Dear colleague,

A ring that reflects light back into your laser divides slow changes of the laser frequency by a factor $S$. The same feedback sets how far the free-running laser may be detuned before the lock is lost. I derive both results here, together with the linewidth, and then put in numbers for a hybrid laser and a silicon ring.

\section*{Premises}

Fields vary as $e^{-i\omega t}$, and all frequencies and rates in the derivation are angular. The laser has one mode with field $E(t)$. Its free-running frequency is $\omega_f$, and $g$ is the intensity gain rate in excess of the free-running threshold. One standing-wave mode of the ring, with frequency $\omega_r$ and field decay rate $\gamma$, returns a field $B(t)$. I take this mode alone, so that the reflection has a single pole. The model is
\begin{align}
\dot E &= \left[-i\omega_f+\tfrac12(1-i\alpha_H)g+F\right]E+K e^{i\psi_0}B(t-\tau), \label{laser}\\
\dot B &= -(\gamma+i\omega_r)B+\gamma R_0E . \label{ring}
\end{align}
Here $\alpha_H\ge 0$ is the linewidth enhancement factor. With this sign convention, extra gain raises the laser frequency. The feedback rate $K$ is the rate at which a returned field equal to $E$ would add to $E$. The real number $R_0>0$ is the field reflection on resonance, $\tau$ is the total travel time between laser and ring, and $\psi_0$ collects the fixed phases. The complex noise $F=F_r+iF_i$ represents spontaneous emission.

The delay is short in the sense $\gamma\tau\ll1$. The phase $\psi=\psi_0+\omega_r\tau$ is set by a phase section and is held fixed while the laser is tuned.

Without a drive, \eqref{ring} gives $|B|^2\propto e^{-2\gamma t}$. The loaded quality factor is $\omega_r$ times the stored energy divided by the power lost, hence
\begin{equation}
Q=\frac{\omega_r}{2\gamma},\qquad \gamma=\frac{\omega_r}{2Q}. \label{Q}
\end{equation}

\section*{The steady state}

Set $F=0$ and let both fields oscillate at one real frequency $\omega$. Write $\delta=\omega-\omega_r$ and $x=\delta/\gamma$. Equation \eqref{ring} becomes $(\gamma-i\delta)B=\gamma R_0E$, so the ring reflection is
\begin{equation}
\frac{B}{E}=\frac{R_0}{1-i\delta/\gamma}. \label{refl}
\end{equation}
The delayed field is $B(t-\tau)=e^{i\omega\tau}B(t)$. The feedback term in \eqref{laser} is therefore $K\Gamma E$, with
\begin{equation}
\Gamma=\frac{R_0e^{i\psi}e^{i\delta\tau}}{1-ix}. \label{Gam}
\end{equation}
Divide \eqref{laser} by $E$ and separate real and imaginary parts:
\begin{align}
0&=\tfrac12 g+K\,\mathrm{Re}\,\Gamma, \label{re}\\
\omega&=\omega_f+\tfrac12\alpha_Hg-K\,\mathrm{Im}\,\Gamma . \label{im}
\end{align}
The first equation fixes the gain, $g=-2K\,\mathrm{Re}\,\Gamma$. Inserting this in the second gives
\begin{equation}
\omega_f=\omega+K\left(\mathrm{Im}\,\Gamma+\alpha_H\,\mathrm{Re}\,\Gamma\right). \label{tune}
\end{equation}
Now define $\theta=\arctan\alpha_H$. Since $\cos\theta=1/\sqrt{1+\alpha_H^2}$ and $\sin\theta=\alpha_H/\sqrt{1+\alpha_H^2}$, the bracket equals $\sqrt{1+\alpha_H^2}\,\mathrm{Im}(e^{i\theta}\Gamma)$. The two routes by which feedback shifts the frequency, directly and through the gain, thus combine into one sine-like term with a larger amplitude and a shifted phase.

Let $\chi=\psi+\theta$ and
\begin{equation}
C=\frac{KR_0\sqrt{1+\alpha_H^2}}{\gamma}. \label{C}
\end{equation}
To leading order in the short delay, $e^{i\delta\tau}$ is replaced by 1. Subtracting $\omega_r$ from \eqref{tune} and dividing by $\gamma$ then gives the tuning curve
\begin{equation}
\frac{\omega_f-\omega_r}{\gamma}=x+C\,\mathrm{Im}\frac{e^{i\chi}}{1-ix}
=x+C\,\frac{\sin\chi+x\cos\chi}{1+x^2}. \label{curve}
\end{equation}

\section*{The optimum phase and the slope}

The slope $d\omega_f/d\omega$ tells how far the free-running frequency must move to shift the emitted frequency by one unit. From \eqref{curve},
\begin{equation}
\frac{d\omega_f}{d\omega}=1+C\,\mathrm{Re}\frac{e^{i\chi}}{(1-ix)^2}\le 1+\frac{C}{1+x^2}\le 1+C . \label{bound}
\end{equation}
Both equalities hold at $x=0$ and $\chi=0$, modulo $2\pi$. This is the optimum phase, $\psi=-\arctan\alpha_H$, and the slope there is
\begin{equation}
S=1+C=1+\frac{KR_0\sqrt{1+\alpha_H^2}}{\gamma}. \label{S}
\end{equation}
A small static drift $\Delta\omega_f$ of the free-running laser therefore moves the locked laser by $\Delta\omega_f/S$. By \eqref{Q}, $C=2QKR_0\sqrt{1+\alpha_H^2}/\omega_r$, so at fixed $K$ and $R_0$ the quantity $S-1$ is proportional to $Q$.

A phase error $\chi$ at $x=0$ reduces the slope to $1+C\cos\chi$. This matters when you adjust the phase section. At $x=0$ the threshold gain is $g=-2KR_0\cos\psi$, which is lowest at $\psi=0$. That setting has $\chi=\theta$, and its slope is
\begin{equation}
S_{\mathrm{th}}=1+C\cos\theta=1+\frac{KR_0}{\gamma}. \label{Sth}
\end{equation}
The phase of lowest threshold thus loses the factor $\sqrt{1+\alpha_H^2}$ in $S-1$. To find the optimum phase, minimise the response of the emitted frequency to a small change of $\omega_f$.

The first correction from the delay follows from \eqref{Gam}. At $\chi=0$, the numerator $x$ in \eqref{curve} is replaced by $x\cos(x\gamma\tau)+\sin(x\gamma\tau)$, which is $x(1+\gamma\tau)$ to first order in $\gamma\tau$ at fixed $x$. The delay therefore multiplies $C$ by $1+\gamma\tau$ at this order. I omit this factor below.

\section*{The locking range}

At the optimum phase the tuning curve is $\omega_f-\omega_r=\gamma f(x)$, with
\begin{equation}
f(x)=x+\frac{Cx}{1+x^2},\qquad f'(x)=1+C\frac{1-x^2}{(1+x^2)^2}. \label{f}
\end{equation}
I call the branch through $x=0$ the locked branch. It extends to the nearest points where $f'=0$. The half locking range $\Delta_L$ is the largest detuning $|\omega_f-\omega_r|$ on this branch.

Put $y=1+x^2$. The condition $f'=0$ becomes $y^2-Cy+2C=0$. It has two distinct real roots when $C>8$:
\begin{equation}
y_-=\frac{4}{1+\sqrt{1-8/C}},\qquad y_+=\frac{C}{2}\left(1+\sqrt{1-8/C}\right). \label{roots}
\end{equation}
Let $x_\pm=\sqrt{y_\pm-1}$. For $x>0$, $f$ rises up to $x_-$, falls up to $x_+$, and rises again. Because $f$ is odd, the locked branch is $|x|\le x_-$, and
\begin{equation}
\Delta_L=\gamma f(x_-)=\gamma x_-\left(1+\frac{C}{y_-}\right). \label{exact}
\end{equation}

This can be bounded without expanding the root. For $C>8$ the square root in \eqref{roots} lies between 0 and 1, so $2<y_-<4$ and $1<x_-<\sqrt3$. Since $f$ rises up to $x_-$, we have $f(x_-)>f(1)=1+C/2$. Since $x/(1+x^2)\le\tfrac12$, we also have $f(x_-)\le x_-+C/2<\sqrt3+C/2$. Therefore
\begin{equation}
1<\frac{\Delta_L}{\gamma}-\frac C2<\sqrt3 . \label{sandwich}
\end{equation}
The difference stays bounded while $C/2$ grows. For $S\gg1$ this gives
\begin{equation}
\Delta_L\simeq\frac{\gamma C}{2}=\frac{KR_0\sqrt{1+\alpha_H^2}}{2}. \label{DL}
\end{equation}
The full range is twice this value. The decay rate $\gamma$ has cancelled: at fixed $K$ and $R_0$, a higher $Q$ flattens the response of the laser but leaves the leading term of the locking range unchanged.

The range you measure also depends on the direction of the sweep. Suppose that the laser, tuned slowly, stays on a branch until that branch ends. Coming from large positive detuning, it follows the outer branch $x>x_+$ down to $\omega_f-\omega_r=\gamma f(x_+)$, and there it must jump to the locked branch. For large $C$, $y_+/C\to1$, hence $x_+/\sqrt C\to1$ and
\begin{equation}
\gamma f(x_+)\simeq2\gamma\sqrt C . \label{capture}
\end{equation}
Lock is thus gained at a detuning of order $\sqrt C$ and lost at one of order $C$. Equation \eqref{DL} describes the loss of lock, so measure it by starting in the locked state and tuning outwards.

\section*{The linewidth}

Tune to $\omega_f=\omega_r$ at the optimum phase, so that $x=0$. Take the limit $\tau\to0$ at fixed $\psi$, and write the fluctuating fields as
\begin{equation}
E=A_0e^{a-i\varphi-i\omega_rt},\qquad B=R_0A_0e^{b-i\beta-i\omega_rt}. \label{fields}
\end{equation}
Then $\dot\varphi$ is the deviation of the laser frequency from $\omega_r$. Put $u=\varphi-\beta$ and $z=KR_0e^{i\psi}e^{b-a+iu}$. Equation \eqref{laser} separates into
\begin{align}
\dot a&=\tfrac12g+\mathrm{Re}\,z+F_r, \label{adot}\\
\dot\varphi&=\tfrac12\alpha_Hg-\mathrm{Im}\,z-F_i . \label{phidot}
\end{align}
Solve \eqref{adot} for $g/2$ and insert it in \eqref{phidot}. This removes the gain without any assumption about the carrier dynamics:
\begin{equation}
\dot\varphi=n+\alpha_H\dot a-\left(\mathrm{Im}\,z+\alpha_H\mathrm{Re}\,z\right),\qquad n=-(F_i+\alpha_HF_r). \label{noise}
\end{equation}
As before, the bracket is $\sqrt{1+\alpha_H^2}\,\mathrm{Im}(e^{i\theta}z)$. With $\psi=-\theta$ it equals $\gamma Ce^{b-a}\sin u$. The imaginary part of \eqref{ring} gives $\dot\beta=\gamma e^{a-b}\sin u$. To first order in the fluctuations the amplitude factors drop out, and
\begin{equation}
\dot\varphi=n+\alpha_H\dot a-\gamma Cu,\qquad \dot\beta=\gamma u . \label{lin}
\end{equation}
Hence $\dot\varphi=n+\alpha_H\dot a-C\dot\beta$. Substituting $\dot\beta=\dot\varphi-\dot u$ and collecting terms gives
\begin{equation}
S\dot\varphi=n+\alpha_H\dot a+C\dot u . \label{key}
\end{equation}

I now assume that $n$ is white, with $\langle n(t)n(t')\rangle=D\,\delta(t-t')$, and that $D$ is the same with and without feedback. The fluctuations are Gaussian, and the amplitude $a$ is stationary with finite variance. Subtracting the two equations in \eqref{lin} gives $\dot u=-\gamma Su+n+\alpha_H\dot a$. The variable $u$ is therefore damped at the rate $\gamma S$ and also keeps a finite variance.

Integrate \eqref{key} from 0 to $t$. The noise term contributes a variance $Dt$. The terms in $a$ and $u$ contribute differences of finite variance, and their cross terms with the noise grow at most as $\sqrt t$ by the Cauchy--Schwarz inequality. Thus
\begin{equation}
\lim_{t\to\infty}\frac{\langle[\varphi(t)-\varphi(0)]^2\rangle}{t}=\frac{D}{S^2}. \label{diff}
\end{equation}
For the free laser, $K=0$ and $S=1$, and the limit is $D$.

For Gaussian phase fluctuations the coherence is $\exp(-\tfrac12\langle[\varphi(t)-\varphi(0)]^2\rangle)$, which decays at the long-time rate $D/2S^2$. An exponential decay at rate $D/2$ has the spectrum
\begin{equation}
\int_0^\infty e^{-Dt/2}\cos(\nu t)\,dt=\frac{D/2}{\nu^2+D^2/4}, \label{lor}
\end{equation}
whose full width at half maximum is $D$ in angular frequency. I define the white-noise linewidth $\Delta\nu$ as this width, taken from the long-time decay rate and divided by $2\pi$. The locked and free linewidths are then related by
\begin{equation}
\Delta\nu_{\mathrm{locked}}=\frac{\Delta\nu_{\mathrm{free}}}{S^2}. \label{lw}
\end{equation}
The square appears because \eqref{key} divides the noise $n$ that drives the long-time phase drift by $S$, while the linewidth is proportional to the long-time growth rate of the phase variance.

\section*{A hybrid laser and a silicon ring}

Take a ring with loaded $Q=$ 100000 at a wavelength of 1550 nm. For the laser and its feedback path I use a model with an assumed feedback rate $K=$ 100 $\mathrm{ns}^{-1}$, an assumed field reflection $R_0=$ 0.5, and an assumed $\alpha_H=$ 3. The assumed delay is 2 ps, and the assumed free-running linewidth is 1 MHz. The results below belong to this model.

Equation \eqref{Q} gives $\gamma=$ 6.08 $\mathrm{ns}^{-1}$. From \eqref{C} and \eqref{S} follow $C=$ 26.0 and $S=$ 27.0. Since $C>8$, the turning points exist. The delay correction to $C$ is 1.2 per cent. At the phase of lowest threshold, \eqref{Sth} would give a slope of 9.23.

The half locking range from \eqref{DL}, divided by $2\pi$, is 12.6 GHz. The turning-point formula \eqref{exact} gives 13.6 GHz, and the leading formula is lower by 7.4 per cent. On an inward sweep, the outer branch ends at a detuning of 9.67 GHz, so the model shows hysteresis.

With feedback, the free-running detuning climbs steeply to the end of the locked branch at 13.6 GHz, falls to the end of the outer branch at 9.67 GHz, and then rises again. Plotted against the emitted detuning is the positive half of the odd tuning curve \eqref{f}, with the straight line of the laser without feedback for comparison. The phase is held at its optimum, with $Q=$ 100000 at 1550 nm, $K=$ 100 $\mathrm{ns}^{-1}$, $R_0=$ 0.5 and $\alpha_H=$ 3, and the delay correction is omitted.

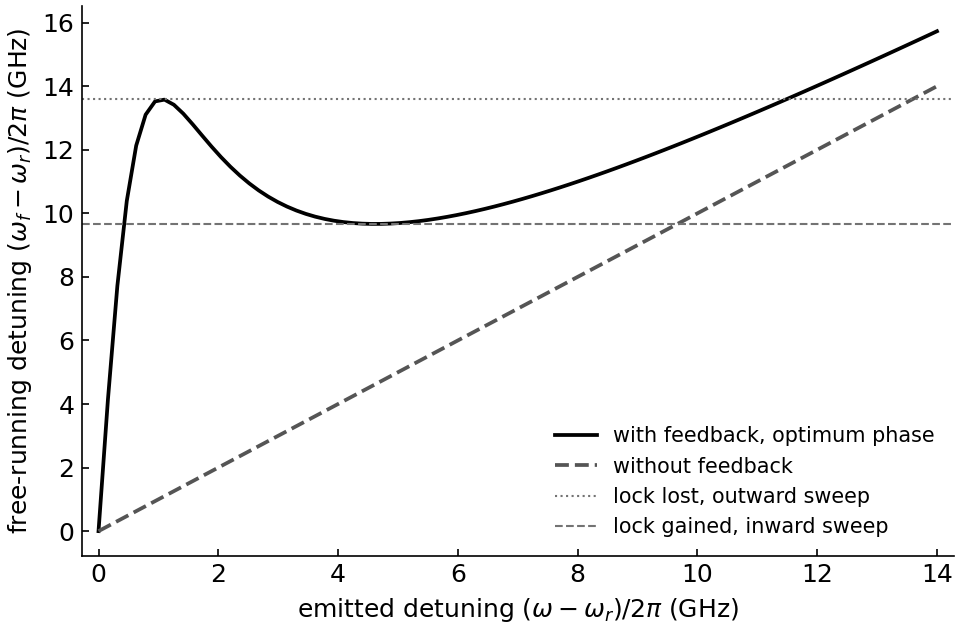

Near the centre of the lock, a free-running drift of 100 MHz moves the emitted frequency by 3.70 MHz. The white-noise linewidth falls by the factor $S^2=$ 730, from 1 MHz to 1.37 kHz.